# Composition response and miscibility limit of a carbonitride layer

A carbonitride layer in contact with nitrogen and a carbon source exchanges carbon for nitrogen until its composition matches the two potentials. The derivation below gives the change of composition with nitrogen pressure at fixed carbon activity, and the largest mixing energy for which the layer stays uniform at every composition.

## Premises and conventions

1. The layer is a single crystalline phase $\mathrm{M(C}_{1-x}\mathrm{N}_x)$ with $0<x<1$. Its nonmetal sublattice is full, so there is one nonmetal atom per metal atom. The amount of metal is conserved, and no other solid phase forms.
2. Temperature $T$ is uniform, and the layer is in exchange equilibrium with its surroundings throughout its thickness.
3. Nitrogen is an ideal gas of partial pressure $p$, with standard pressure $p^\circ=1$ bar. Carbon has activity $a_C$ relative to graphite at the same temperature.
4. Carbon and nitrogen are distributed at random over the nonmetal sublattice, and the mixing energy is a sum over nearest pairs on that sublattice.
5. The Gibbs energy of the solid contains no stress, surface or interface terms, and its dependence on gas pressure is omitted.

All molar quantities of the solid refer to one mole of formula units, which contains one mole of metal. The symbol $g$ denotes a molar Gibbs energy, and $R$ is the gas constant.

## Gibbs energy of the solid

**Mixing energy.** Let each nonmetal site have $z$ nearest neighbours on its sublattice, and let $\epsilon_{CC}$, $\epsilon_{NN}$ and $\epsilon_{CN}$ be the pair energies. There are $z/2$ pairs per site. With random occupation the pair energy per site is

$$
e(x)=\frac z2\left[(1-x)^2\epsilon_{CC}+x^2\epsilon_{NN}+2x(1-x)\epsilon_{CN}\right].
$$

Substituting $(1-x)^2=(1-x)-x(1-x)$ and $x^2=x-x(1-x)$ separates the part linear in $x$:

$$
e(x)=(1-x)\frac{z\epsilon_{CC}}2+x\,\frac{z\epsilon_{NN}}2
+z\left[\epsilon_{CN}-\frac{\epsilon_{CC}+\epsilon_{NN}}2\right]x(1-x).
$$

The first two terms belong to the pure carbide and the pure nitride. The last term, multiplied by Avogadro's number $N_A$, is the molar excess energy $Wx(1-x)$, with

$$
W=N_A z\left[\epsilon_{CN}-\frac{\epsilon_{CC}+\epsilon_{NN}}2\right].
$$

A positive $W$ means that an unlike pair has a higher energy than the mean of the two like pairs.

**Mixing entropy.** On $n$ sites, $xn$ nitrogen atoms and $(1-x)n$ carbon atoms can be arranged in

$$
\Omega_n=\frac{n!}{(xn)!\,[(1-x)n]!}
$$

ways. Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, gives for large $n$

$$
\frac{\ln\Omega_n}{n}\to-x\ln x-(1-x)\ln(1-x).
$$

Multiplication by $R$ gives the molar entropy of mixing.

**Sum.** With $g_{MC}$ and $g_{MN}$ for the pure compounds and the dimensionless mixing parameter

$$
w=\frac{W}{RT},
$$

the molar Gibbs energy is

$$
g(x)=(1-x)g_{MC}+x\,g_{MN}+RT\,m(x),
$$

$$
m(x)=x\ln x+(1-x)\ln(1-x)+w\,x(1-x).
$$

## Equilibrium with the two reservoirs

One nitrogen atom is half a molecule, so the potentials of the atoms in the surroundings are

$$
\mu_N=\tfrac12 g^\circ_{N_2}+\tfrac12RT\ln\frac{p}{p^\circ},\qquad
\mu_C=g^\circ_C+RT\ln a_C .
$$

When $x$ rises by $dx$ at fixed metal content, the layer takes up $dx$ moles of nitrogen atoms and releases $dx$ moles of carbon per mole of metal. The Gibbs energy of layer and reservoirs together then changes by $dg-\mu_N\,dx+\mu_C\,dx$. Equilibrium at fixed potentials therefore minimises

$$
\omega(x)=g(x)-x\mu_N-(1-x)\mu_C .
$$

The exchange reaction is

$$
\mathrm{MC}+\tfrac12\mathrm{N_2}\rightleftharpoons\mathrm{MN}+\mathrm{C},
\qquad
\Delta g^\circ=g_{MN}+g^\circ_C-g_{MC}-\tfrac12g^\circ_{N_2}.
$$

Collecting the terms of $\omega$ linear in $x$ gives

$$
\frac{\omega(x)}{RT}=\text{const}+m(x)-\theta x,\qquad
\theta=\frac12\ln\frac p{p^\circ}-\ln a_C-\frac{\Delta g^\circ}{RT},
$$

where the constant does not depend on $x$. The condition $d\omega/dx=0$ is the composition isotherm

$$
\ln\frac{x}{1-x}+w(1-2x)=\theta .
$$

It takes a compact form with the pressure $p_*$ at which $\theta=0$:

$$
p_*=p^\circ a_C^2\exp\!\left(\frac{2\Delta g^\circ}{RT}\right),\qquad
\theta=\frac12\ln\frac p{p_*}.
$$

At fixed $T$ and $a_C$, $p_*$ is a constant. The isotherm then reads

$$
\frac p{p_*}=\left(\frac{x}{1-x}\right)^2\exp[2w(1-2x)].
$$

## Response to nitrogen pressure

Differentiate the isotherm at fixed $T$ and $a_C$. Since

$$
\frac{d}{dx}\ln\frac{x}{1-x}=\frac1x+\frac1{1-x}=\frac1{x(1-x)},
$$

the result is

$$
\left[\frac1{x(1-x)}-2w\right]dx=\frac12\,d\ln p .
$$

Wherever the bracket is nonzero, division by it gives the response

$$
\boxed{\;\chi(x)\equiv\left(\frac{\partial x}{\partial\ln p}\right)_{T,a_C}
=\frac12\,\frac{x(1-x)}{1-\dfrac{2W}{RT}\,x(1-x)}\;}
$$

The factor $1/2$ comes from the diatomic gas. Carbon activity enters $\theta$ as $-\ln a_C$, without that factor and with the opposite sign, so that

$$
\left(\frac{\partial x}{\partial\ln a_C}\right)_{T,p}=-2\chi(x).
$$

For $W=0$ the response is $x(1-x)/2$. For a state with positive denominator, a positive $W$ reduces the denominator below one and raises the response, while a negative $W$ lowers it.

The bracket is the curvature of the mixing function,

$$
m''(x)=\frac1{x(1-x)}-2w,\qquad \chi(x)=\frac1{2m''(x)}.
$$

A large response thus corresponds to a shallow minimum of $\omega$.

## When the layer is uniform at every composition

The identity $(1-2x)^2=1-4x(1-x)$ allows the curvature to be written as

$$
m''(x)=\frac{(1-2x)^2}{x(1-x)}+2(2-w).
$$

The first term is positive except at $x=1/2$, where it vanishes. Three cases follow.

**Case $w<2$.** The curvature is positive at every $x$, so $m$ is strictly convex. Suppose a layer of mean composition $\bar x$ separates into parts with fractions $f_i$ and compositions $x_i$, where $\sum_i f_ix_i=\bar x$. Jensen's inequality gives

$$
\sum_i f_i\,m(x_i)>m(\bar x)
$$

unless all $x_i$ are equal. The terms of $g$ linear in $x$ have the same sum before and after separation, so the uniform layer has the lowest Gibbs energy.

The slope $m'(x)$ also rises continuously from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$. Each pressure therefore selects one composition, and every $x$ between 0 and 1 is reached by some pressure. The response is finite throughout. It increases with $x(1-x)$, whose largest value is $1/4$, and so it peaks at $x=1/2$:

$$
\chi_{\max}=\frac1{4(2-w)} .
$$

**Case $w=2$.** The curvature vanishes at the single point $x=1/2$ and is positive elsewhere. The slope $m'$ is still strictly increasing, $m$ is still strictly convex, and the uniform layer is still the state of lowest Gibbs energy. The response diverges at $x=1/2$. With $y=x-1/2$, expansion of the isotherm gives

$$
\frac12\ln\frac p{p_*}=\ln\frac{1/2+y}{1/2-y}-4y=\frac{16}{3}y^3+O(y^5),
$$

so that, to leading order near $p_*$,

$$
y=\left[\frac{3}{32}\ln\frac p{p_*}\right]^{1/3}.
$$

**Case $w>2$.** Now $m''(1/2)=2(2-w)$ is negative. Let a uniform layer with $x=1/2$ separate into equal parts with compositions $1/2+\delta$ and $1/2-\delta$. The change in Gibbs energy, divided by $RT$, is

$$
\frac{m(1/2+\delta)+m(1/2-\delta)}2-m(1/2)=(2-w)\delta^2+O(\delta^4),
$$

which is negative for small $\delta$. The uniform layer is then unstable at this composition.

The limits are therefore

$$
\boxed{\;\text{uniform at every }x:\ W\le2RT;\qquad
\text{uniform with finite response at every }x:\ W<2RT\;}
$$

## The composition jump above the limit

For $w>2$ the isotherm has a range of pressures with several solutions, and the lowest value of $\omega$ selects among them. Put $s=1-2x$. In this variable

$$
m'(x)=ws-2\,\mathrm{artanh}\,s .
$$

At $\theta=0$ the stationary points obey $m'=0$, or

$$
s=\tanh\frac{ws}2 .
$$

For $s>0$ the right-hand side is concave, starts at zero with slope $w/2>1$, and remains below one. It therefore crosses the line $s$ at one positive value $s_b$. Because $dm/ds=-m'/2=\mathrm{artanh}\,s-ws/2$ is negative for $0<s<s_b$ and positive for $s>s_b$, the crossing is a minimum of $m$. The symmetry $m(x)=m(1-x)$ gives a second minimum of equal depth. The two compositions are

$$
x_b=\frac{1-s_b}2,\qquad 1-x_b=\frac{1+s_b}2 .
$$

Now let $\theta>0$. Replacing a composition $x<1/2$ by $1-x$ leaves $m$ unchanged and lowers $-\theta x$, so the lowest $\omega$ lies at $x\ge1/2$. Between $1/2$ and $1-x_b$, both $m$ and $-\theta x$ are higher than at $1-x_b$. The stable composition thus lies at or above $1-x_b$. By the same argument with carbon and nitrogen interchanged, it lies at or below $x_b$ for $\theta<0$.

When the pressure rises through $p_*$, the equilibrium composition consequently jumps from $x_b$ to $1-x_b$. No pressure gives a stable uniform layer with a composition between these two values.

The plot below shows the isotherm as $\ln(p/p_*)$ against $x$ at fixed $T$ and $a_C$, for four values of $w$. The curves for $w=0$ and $w=1$ rise throughout, the one for $w=2$ becomes level at $x=1/2$, and the one for $w=3$ turns back on itself. The outer two crossings of the $w=3$ curve with the line $p=p_*$ are $x_b$ and $1-x_b$, and the part of the curve between them is skipped by the jump.

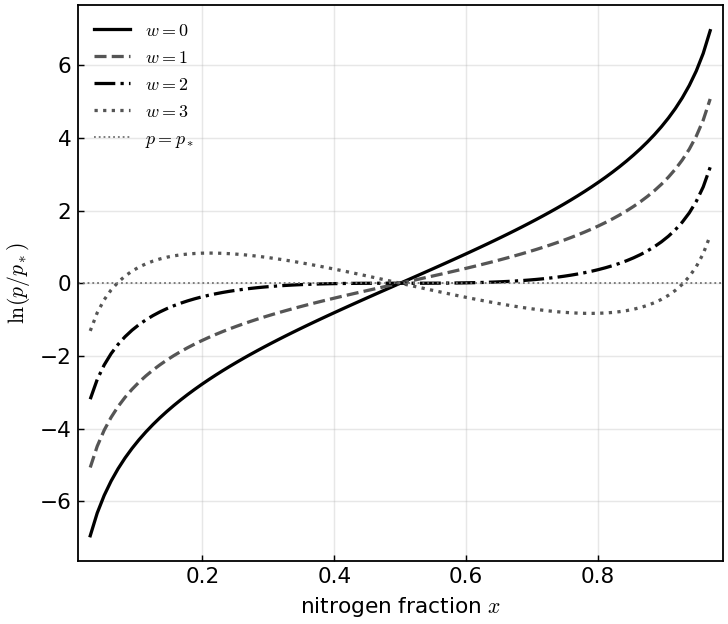

The response formula still holds on the two stable branches. To see that its denominator is positive there, note that $2\,\mathrm{artanh}\,s$ is strictly convex for $s>0$ and meets the line $ws$ at $0$ and at $s_b$. Its slope at $s_b$ exceeds $w$:

$$
\frac{2}{1-s_b^2}>w .
$$

With $x_b(1-x_b)=(1-s_b^2)/4$ this becomes $2w\,x_b(1-x_b)<1$. Further from the middle, $x(1-x)$ is smaller still. The denominator vanishes inside the gap, at

$$
x=\frac12\left[1\pm\sqrt{1-\frac2w}\right].
$$

Between these two compositions the formula gives a negative response. There $m''<0$, so these solutions are maxima of $\omega$ and not equilibrium states.

## Finite pressure steps

For a finite change of pressure along a stable branch, write the isotherm at two states with the same $T$ and $a_C$ and subtract. The constant $p_*$ cancels:

$$
\ln\frac{p_2}{p_1}=2\left[\ln\frac{x_2(1-x_1)}{x_1(1-x_2)}-2w(x_2-x_1)\right].
$$

This relation needs neither $\Delta g^\circ$ nor the value of $a_C$. One known composition and the pressure ratio determine the new composition once $w$ is given. For a small step it reduces to $x_2-x_1=\chi(x_1)\ln(p_2/p_1)$.

## Illustration: a model Nb(C,N) layer

Consider a model layer $\mathrm{Nb(C}_{1-x}\mathrm{N}_x)$ at 1400 K that satisfies the premises above, with an assumed mixing energy $W=$ 12 kJ/mol. The layer starts at $x_1=$ 0.40. The nitrogen pressure is then raised by a factor of 2 while the carbon activity is held fixed. The numbers that follow are results of this model.

**Miscibility.** The thermal energy is $RT=$ 11.64 kJ/mol, which gives $w=$ 1.031. The limit is $2RT=$ 23.28 kJ/mol. The assumed $W$ lies below it, so the model layer is uniform at every composition.

**Local response.** At the starting composition

$$
\chi(x_1)=\frac12\,\frac{x_1(1-x_1)}{1-2w\,x_1(1-x_1)}=0.2375.
$$

Multiplication by $\ln(p_2/p_1)=$ 0.6931 gives the linear estimate $x_2=$ 0.565.

**Full step.** Solving the finite-step relation for the same pressure ratio gives

$$
x_2=0.575.
$$

This exceeds the linear estimate because the response changes along the path. With $W=0$, the same relation has the solution

$$
\frac{x_2}{1-x_2}=\sqrt{\frac{p_2}{p_1}}\;\frac{x_1}{1-x_1},
$$

which gives $x_2=$ 0.485. In the model, the positive mixing energy therefore increases the nitrogen uptake for this pressure step from 0.0853 to 0.175 nitrogen atoms per metal atom.